# Abel inversion of the eikonal phase: comments on each step

A central potential $V(r)$ defines, at impact parameter $b$, the eikonal phase

$$\chi(b)=-\frac{1}{\hbar v}\int_{-\infty}^{\infty}V\!\left(\sqrt{b^2+z^2}\right)dz .\tag{1}$$

Under the premises below, this phase equals twice the partial-wave phase shift, $\chi(b)=2\delta_l$ at $b=(l+\tfrac12)/k$. It follows from the scattering amplitude $f$ through

$$e^{i\chi(b)}=1+\frac{i}{k}\int_0^\infty f(q)\,J_0(qb)\,q\,dq ,\tag{2}$$

where $J_n$ denotes the Bessel function of order $n$, and it returns the potential through

$$V(r)=\frac{\hbar v}{\pi}\int_r^\infty\frac{\chi'(b)\,db}{\sqrt{b^2-r^2}} .\tag{3}$$

## Premises and conventions

**P1. Dynamics.** Two distinguishable, structureless, spinless particles obey the nonrelativistic Schrödinger equation. Their reduced mass is $\mu$, their relative speed is $v$, and $k=\mu v/\hbar$, $E=\mu v^2/2$. The time factor is $e^{-iEt/\hbar}$, and at large distance the wave function is $\psi\to e^{ikz}+f\,e^{ikr}/r$. The scattering angle $\theta$ refers to the centre-of-mass frame, and the momentum transfer is $\hbar q$ with $q=2k\sin(\theta/2)$.

**P2. Potential.** $V$ is real, local, central and independent of $v$. As a function of the vector $\mathbf r$ it is infinitely differentiable, and it falls, with all its derivatives, faster than any power of $1/r$. A function with this smoothness and decay is called *rapidly decreasing* below.

**P3. Eikonal limit.** Write $V=V_0\,w(r/a)$, with strength $V_0$, range $a$ and a fixed shape $w$, and put $\eta=V_0a/(\hbar v)$. The eikonal approximation keeps the leading order in $1/(ka)$ at fixed $\eta$ and fixed $qa$. Since

$$\frac{V_0}{E}=\frac{2\eta}{ka},$$

the ratio of potential to kinetic energy tends to zero in this limit, while $\eta$ need not be small.

**P4. Data.** The complex amplitude $f(q)$ is known, in modulus and phase, at one speed.

## From the potential to the amplitude

**1. Which term is dropped.** Write $\mathbf r=(\mathbf b,z)$, with $\mathbf b$ perpendicular to the beam, and set $\psi=e^{ikz}\phi$. Then $\nabla^2\psi=e^{ikz}(\nabla^2\phi+2ik\,\partial_z\phi-k^2\phi)$. The last term cancels $E\psi$ in the Schrödinger equation, and $\hbar^2k/\mu=\hbar v$, which leaves

$$i\hbar v\,\partial_z\phi=V\phi-\frac{\hbar^2}{2\mu}\nabla^2\phi .$$

Measure all lengths in units of $a$, with $\zeta=z/a$ and $\tilde\nabla=a\nabla$, and divide by $\hbar v/a$:

$$i\,\partial_\zeta\phi=\eta\,w\,\phi-\frac{1}{2ka}\tilde\nabla^2\phi .$$

By P3 the last term is dropped. What remains is a first-order equation along each straight line of constant $\mathbf b$. With the incoming condition $\phi\to1$ as $z\to-\infty$,

$$i\hbar v\,\partial_z\phi=V\phi,\qquad \phi(\mathbf b,z)=\exp\left[-\frac{i}{\hbar v}\int_{-\infty}^{z}V\,dz'\right].\tag{4}$$

Behind the potential, $\phi$ tends to $S(b)\equiv e^{i\chi(b)}$, with $\chi$ given by (1).

**2. Which speed and which mass.** The mass has dropped out of (4). The speed in (1) and (3) is the relative speed, which for a target at rest is the laboratory speed of the projectile. The reduced mass enters through $k$: in the factor before the integral in (2), in the conversion of $\theta$ to $q$, and in the conversion of $l$ to $b$.

**3. How three integrations become one.** The wave (4) contains no outgoing spherical wave, so $f$ is taken from the integral representation that follows from the Lippmann–Schwinger equation. This needs $\psi$ where the potential acts:

$$f=-\frac{\mu}{2\pi\hbar^2}\int e^{-i\mathbf q\cdot\mathbf r}\,V\phi\;d^3r ,\qquad \mathbf q=\mathbf k'-\mathbf k .$$

Here $\mathbf k$ and $\mathbf k'$ are the initial and final wave vectors. The component of $\mathbf q$ along the beam is $q_z=k(\cos\theta-1)=-q^2/(2k)$. Its phase $q_zz=-(qa)^2\zeta/(2ka)$ is of the same order in $1/(ka)$ as the term dropped in comment 1, and is dropped with it. The transverse component has length $q\sqrt{1-q^2/(4k^2)}$, which is $q$ at leading order.

By (4), $V\phi$ is a derivative with respect to $z$, so $\int V\phi\,dz=i\hbar v\,(S-1)$. With $\mu v/\hbar=k$,

$$f(q)=-\frac{ik}{2\pi}\int e^{-i\mathbf q\cdot\mathbf b}\,[S(b)-1]\,d^2b=-ik\int_0^\infty[S(b)-1]\,J_0(qb)\,b\,db .\tag{5}$$

The second form uses $\int_0^{2\pi}e^{\pm ix\cos\varphi}d\varphi=2\pi J_0(x)$ for the azimuthal integral.

## From the amplitude to the phase

**4. Why the 1 stands outside the integral in (2).** The function $S$ tends to 1 at large $b$, so it is $S-1$ that can be transformed. By P2 and differentiation under the integral (1), $\chi$ is rapidly decreasing in the plane of $\mathbf b$. So is $S-1$, because $|S-1|\le|\chi|$ and every derivative of $S$ is a sum of products of $S$ with derivatives of $\chi$. The Fourier inversion theorem therefore applies to (5) at every point:

$$S(b)-1=\frac{1}{(2\pi)^2}\int e^{i\mathbf q\cdot\mathbf b}\,\frac{2\pi i}{k}\,f(q)\,d^2q .$$

The azimuthal integral supplies $2\pi J_0(qb)$, the factors of $2\pi$ cancel, and (2) results.

**5. Why the integral may run beyond $q=2k$.** Scattering angles cover $0\le q\le2k$, whereas (5) defines $f$ for every $q$. Write it as $f=ka^2g(qa)$. The function $g$ depends on $\eta$ and on the shape $w$, but not on $ka$. It is rapidly decreasing, being the Fourier transform of such a function. Since $|J_0|\le1$, ending the integral (2) at $q=Q$ changes $S$ by

$$|\Delta S|\le\frac1k\int_Q^\infty|f|\,q\,dq=\int_{Qa}^\infty|g(\xi)|\,\xi\,d\xi .\tag{6}$$

For $Q=2k$ this bound falls faster than any power of $1/(ka)$. The unphysical part of the range thus contributes nothing at the order kept in P3.

**6. Where the half in $l+\tfrac12$ comes from.** The phase shifts are defined by the partial-wave series

$$f=\frac{1}{2ik}\sum_{l=0}^\infty(2l+1)\left(e^{2i\delta_l}-1\right)P_l(\cos\theta).$$

Multiply by one Legendre polynomial $P_l$ and integrate over $\cos\theta$, using orthogonality with norm $2/(2l+1)$. Since $q^2=2k^2(1-\cos\theta)$ gives $q\,dq=k^2\sin\theta\,d\theta$,

$$e^{2i\delta_l}=1+\frac ik\int_0^{2k}f(q)\,P_l(\cos\theta)\,q\,dq .\tag{7}$$

This has the form of (2), with $P_l$ in place of $J_0$. To compare the two, put $\lambda=l+\tfrac12$, $\tau=\lambda\theta$ and $Y=\sqrt{\sin\theta}\,P_l(\cos\theta)$. Legendre's equation becomes

$$\frac{d^2Y}{d\tau^2}+\left[1+\frac{1}{4\lambda^2\sin^2(\tau/\lambda)}\right]Y=0 .$$

At fixed $\tau$ the bracket is $1+1/(4\tau^2)+1/(12\lambda^2)+\dots$. Without the terms that vanish as $\lambda\to\infty$, the equation is solved by $\sqrt\tau\,J_0(\tau)$, and the condition $P_l(1)=1$ selects $P_l(\cos\theta)\to J_0(\lambda\theta)$. Had $\theta$ been scaled with $l$, the bracket would contain a term $1/l$. The half removes this first-order term.

Now let $ka$ and $l$ grow with $b=\lambda/k$ fixed in units of $a$. Then $\lambda\theta=2kb\arcsin[q/(2k)]\to qb$. With the amplitude (5) inserted in (7), the limit may be taken under the integral by dominated convergence, since $|P_l|\le1$ and $\xi|g(\xi)|$ is integrable. Hence $e^{2i\delta_l}\to S(b)$. The series defines $\delta_l$ modulo $\pi$. On the branch that follows the continuous function $\chi$, which vanishes at large $b$,

$$2\delta_l=\chi(b),\qquad b=\frac{l+\tfrac12}{k}.$$

**7. Which branch of the logarithm.** Equation (2) delivers $S$, which at a single $b$ fixes $\chi$ modulo $2\pi$. Equation (3), however, needs the slope $\chi'$. A real potential gives $|S|=1$, so $S$ has no zero and one may divide by it. With $J_0'=-J_1$,

$$\chi'(b)=-i\,\frac{S'(b)}{S(b)}=-\frac{1}{k\,S(b)}\int_0^\infty f(q)\,J_1(qb)\,q^2\,dq .\tag{8}$$

No branch appears here. The phase itself is $\chi(b)=-\int_b^\infty\chi'(s)\,ds$, however many multiples of $2\pi$ it passes through.

**8. Why P4 asks for the phase of $f$.** Replacing $V$ by $-V$ turns $\chi$ into $-\chi$ and $S$ into its complex conjugate $S^*$. By (5), $f$ becomes $-f^*$. The two potentials have the same eikonal cross section $|f|^2$ at every $q$, so this cross section cannot determine even the sign of $V$.

## From the phase to the potential

**9. Differentiate before changing the variable.** The integrand of (1) is even in $z$. For $z>0$ use the radius $s=\sqrt{b^2+z^2}$ as variable, with $dz=s\,ds/\sqrt{s^2-b^2}$:

$$\chi(b)=-\frac{2}{\hbar v}\int_b^\infty\frac{V(s)\,s\,ds}{\sqrt{s^2-b^2}} .\tag{9}$$

This is Abel's integral equation for $V$. Leibniz's rule cannot be applied to it as it stands, because the kernel is infinite at the moving limit. In (1) the limits are fixed and the integrand is smooth, with $\partial_bV=V'(s)\,b/s$. Differentiating there and changing the variable afterwards gives

$$\chi'(b)=-\frac{2b}{\hbar v}\int_b^\infty\frac{V'(s)\,ds}{\sqrt{s^2-b^2}} .\tag{10}$$

**10. Where $\pi$ comes from.** Divide (10) by $\sqrt{b^2-r^2}$ and integrate over $b$ from $r$ to infinity. The double integral covers the wedge $r<b<s$. With the order reversed,

$$\int_r^\infty\frac{\chi'(b)\,db}{\sqrt{b^2-r^2}}=-\frac{2}{\hbar v}\int_r^\infty V'(s)\,K(r,s)\,ds,$$

$$K(r,s)=\int_r^s\frac{b\,db}{\sqrt{(b^2-r^2)(s^2-b^2)}} .$$

Substitute $b^2=r^2\cos^2\gamma+s^2\sin^2\gamma$, with $0\le\gamma\le\pi/2$. Then

$$b^2-r^2=(s^2-r^2)\sin^2\gamma,\qquad s^2-b^2=(s^2-r^2)\cos^2\gamma,$$

and $b\,db=(s^2-r^2)\sin\gamma\cos\gamma\,d\gamma$. The integrand reduces to $d\gamma$, so

$$K(r,s)=\frac{\pi}{2}\tag{11}$$

for all $s>r$. This also justifies the reversal. The kernel is positive, so the double integral taken with $|V'|$ is proportional to $\int_r^\infty|V'|\,ds$. That is finite by P2, and Fubini's theorem applies.

With $K$ constant, the remaining integral is $\int_r^\infty V'\,ds=-V(r)$, because $V$ vanishes at infinity. Therefore

$$\int_r^\infty\frac{\chi'(b)\,db}{\sqrt{b^2-r^2}}=\frac{\pi}{\hbar v}\,V(r),$$

which is (3). The step from (1) to (3) rests on P2 and involves no approximation. P1 and P3 enter where $\chi$ is tied to $f$ and $\delta_l$.

**11. The singular endpoint can be removed.** Put $b=\sqrt{r^2+u^2}$, so that $db/\sqrt{b^2-r^2}=du/b$:

$$V(r)=\frac{\hbar v}{\pi}\int_0^\infty\left[\frac{\chi'(b)}{b}\right]_{b=\sqrt{r^2+u^2}}du .\tag{12}$$

A smooth, rotationally symmetric $\chi$ has $\chi'(0)=0$, so $\chi'(b)/b$ tends to $\chi''(0)$ as $b\to0$. The integrand of (12) is thus bounded even for $r=0$. Since $\partial_r\chi(\sqrt{r^2+u^2})=r\chi'(b)/b$, the derivative can also be moved outside for $r>0$:

$$V(r)=\frac{\hbar v}{\pi r}\,\frac{d}{dr}\int_r^\infty\frac{\chi(b)\,b\,db}{\sqrt{b^2-r^2}} .$$

In each form, $V(r)$ is fixed by the phases at $b\ge r$. An error in $\chi$ confined to $b<b_0$ leaves the recovered potential unchanged for $r>b_0$.

**12. Uniqueness and the converse.** Comment 10 shows that two potentials obeying P2 with the same $\chi$ are equal. Conversely, take any real, rapidly decreasing $\chi(b)$, define $V$ by (3), and insert it in the right side of (9). The same reversal of order, with (11), gives

$$-\frac{2}{\pi}\int_b^\infty\chi'(s)\,K(b,s)\,ds=-\int_b^\infty\chi'(s)\,ds=\chi(b).$$

Every such phase is therefore reproduced by a central potential. The premises still place two conditions on the data. The right side of (2) must have unit modulus, because $V$ is real. If a second speed is measured, it must give the same function $v\chi(b)$, because $V$ does not depend on $v$.

**13. Reading the sign.** A classical particle moving along the line $z=vt$ receives the outward momentum $-\int\partial_bV\,dz/v$, which by (1) is $\hbar\chi'(b)$. Its deflection angle at first order in $V$ is $\Theta(b)=\chi'(b)/k$. As $\hbar vk=2E$, (3) reads

$$V(r)=\frac{2E}{\pi}\int_r^\infty\frac{\Theta(b)\,db}{\sqrt{b^2-r^2}} .$$

A force that is repulsive everywhere has $\chi<0$ but $\chi'>0$, an outward deflection, and a positive $V$. The minus sign in (1) and the plus sign in (3) agree with this.

## The Gaussian potential

**14. One pair of transforms.** For a phase $\chi=A\,e^{-b^2/d^2}$ the integrand of (12) is $-(2/d^2)\,A\,e^{-(r^2+u^2)/d^2}$. The integral of $e^{-u^2/d^2}$ over $u>0$ is $\sqrt\pi\,d/2$, so

$$\chi=A\,e^{-b^2/d^2}\quad\longleftrightarrow\quad V=-\frac{\hbar vA}{\sqrt\pi\,d}\,e^{-r^2/d^2}.\tag{13}$$

The inversion is linear in $\chi$. A Gaussian error of height $\varepsilon$ and width $d$ in the phase therefore causes an error of magnitude $\hbar v\varepsilon/(\sqrt\pi\,d)$ in $V(0)$, which grows without limit as $d\to0$. A bound on the error of $\chi$ does not by itself bound the error of $V$.

**15. The full circuit.** For $V=V_0e^{-r^2/a^2}$, direct integration of (1) gives

$$\chi(b)=-\chi_0\,e^{-b^2/a^2},\qquad\chi_0=\frac{\sqrt\pi\,V_0a}{\hbar v}.$$

Expand $S-1$ in powers of $\chi_0$. The series may be integrated term by term, since the moduli of its terms sum to at most $(e^{|\chi_0|}-1)\,e^{-b^2/a^2}$. The two-dimensional Fourier transform of a Gaussian gives, for $p>0$,

$$\int_0^\infty e^{-px^2}J_0(xy)\,x\,dx=\frac{e^{-y^2/(4p)}}{2p}.$$

With $p=n/a^2$, (5) becomes

$$f(q)=-\frac{ika^2}{2}\sum_{n=1}^\infty\frac{(-i\chi_0)^n}{n\;n!}\,e^{-q^2a^2/(4n)} .\tag{14}$$

For the way back, insert (14) in (2) and use the same integral with $p=a^2/(4n)$. Each term gains a factor $2n/a^2$:

$$S(b)=1+\sum_{n=1}^\infty\frac{(-i\chi_0)^n}{n!}\,e^{-nb^2/a^2}=\exp\left(-i\chi_0e^{-b^2/a^2}\right).\tag{15}$$

Equation (8) then gives $\chi'=2\chi_0(b/a^2)\,e^{-b^2/a^2}$, and (13) with $A=-\chi_0$, $d=a$ returns $V_0e^{-r^2/a^2}$. Applied to (14) term by term, the bound (6) becomes

$$|\Delta S|\le\sum_{n=1}^\infty\frac{|\chi_0|^n}{n!}\,e^{-Q^2a^2/(4n)} .\tag{16}$$

**16. What the division by $S$ does.** Omitting the denominator in (8) amounts to taking $-i(S-1)$ for the phase. By (15) this is a sum of Gaussians of widths $a/\sqrt n$, and (13) maps it to

$$V_{\rm lin}(r)=V_0\sum_{n=1}^\infty\frac{\sqrt n\,(-i\chi_0)^{n-1}}{n!}\,e^{-nr^2/a^2}.\tag{17}$$

The first term is the true potential. The second is imaginary and of relative order $\chi_0$. The linearised inversion thus turns a real potential into a complex one, with an error governed by $\chi_0$ rather than by $V_0/E$.

## Numerical illustration: protons on atomic hydrogen

Protons of laboratory kinetic energy $T$ = 50 keV strike hydrogen atoms at rest. The model treats the atom as a structureless particle of mass $m_p+m_e$, distinguishable from the projectile, where $m_p$ and $m_e$ are the proton and electron masses. The interaction is a repulsive Gaussian with the assumed parameters $V_0$ = 30 eV and $a$ = 0.05 nm. All results below belong to this model.

With $T=m_pv^2/2$ and $1/\mu=1/m_p+1/(m_p+m_e)$, the speed is 3.09 × 10⁶ m/s, or 0.0103 of the speed of light. Further, $E$ = 25.0 keV and $k$ = 2.46 × 10⁴ nm⁻¹. The small parameters of P3 are $1/(ka)$ = 8.15 × 10⁻⁴ and $V_0/E$ = 0.00120. The central phase nevertheless exceeds one radian in magnitude: $\chi_0$ = 1.31.

By (14), the forward amplitude has real part −36.4 nm and imaginary part 12.2 nm. If the data end at $Qa$ = 12, which is a centre-of-mass angle of 0.00978 rad, the bound (16) on the error of $S$ is 6.8 × 10⁻⁵.

To carry out the inversion, take the first $N$ terms of (14) as the data. Equation (2) turns them into $S_N$, the series (15) ended at $n=N$. Taylor's theorem gives $|S-S_N|\le\chi_0^{N+1}/(N+1)!$, which is 0.032 for $N$ = 4 and 5.1 × 10⁻⁹ for $N$ = 12. Both bounds are below 1, so neither $S_N$ has a zero. The real part of $-iS_N'/S_N$ is used as $\chi'$, and (12) is integrated numerically. The table gives the results in eV, together with the model potential and the linearised result (17).

| $r/a$ | Model $V$ | Recovered, $N$ = 4 | Recovered, $N$ = 12 | $\mathrm{Re}\,V_{\rm lin}$ | $\mathrm{Im}\,V_{\rm lin}$ |
|---|---|---|---|---|---|
| 0 | 30.00 | 29.38 | 30.00 | 16.80 | −22.5 |
| 0.5 | 23.36 | 23.08 | 23.36 | 16.85 | −14.8 |
| 1 | 11.04 | 11.03 | 11.04 | 10.31 | −3.65 |
| 1.5 | 3.162 | 3.162 | 3.162 | 3.145 | −0.307 |

At the origin the real part of the linearised potential is 0.560 times the model value, and its spurious imaginary part exceeds $V_0/2$ in magnitude. With the division by $S$ retained and 12 terms of the amplitude, the inversion returns the model potential at all four radii to better than one part in a million.

Near the centre the linearised potential (17) has a real part well below the model and a large negative imaginary part, whereas the inversion that keeps the division by $S$ stays close to the model with only $N$ = 4 terms. The curves show these potentials against $r/a$ for $V_0$ = 30 eV, $a$ = 0.05 nm and $\chi_0$ = 1.31. Both errors die out at large $r$, because $V(r)$ is fixed by the phases at $b\ge r$, which are then small.

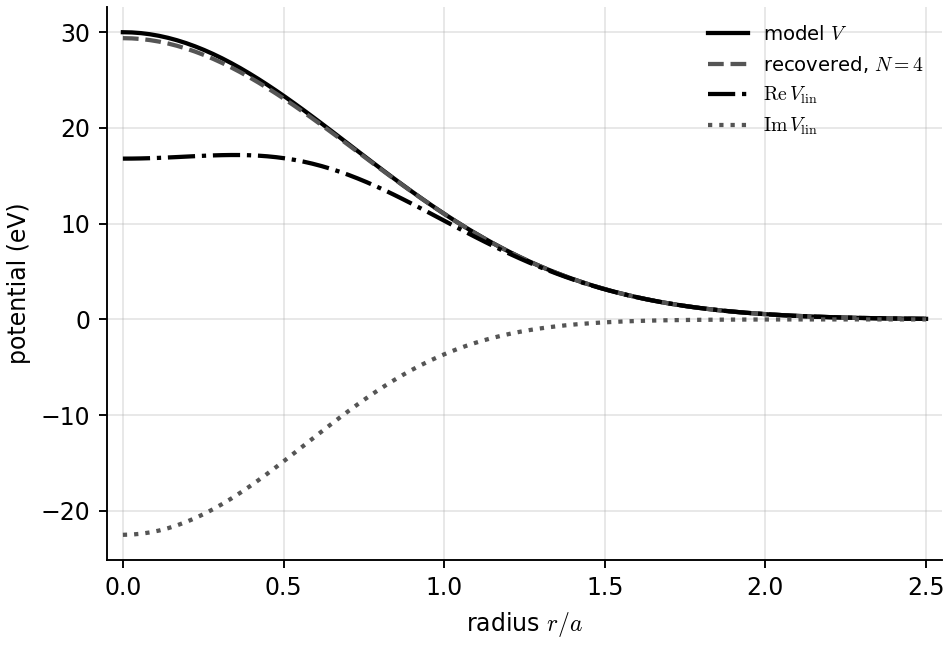

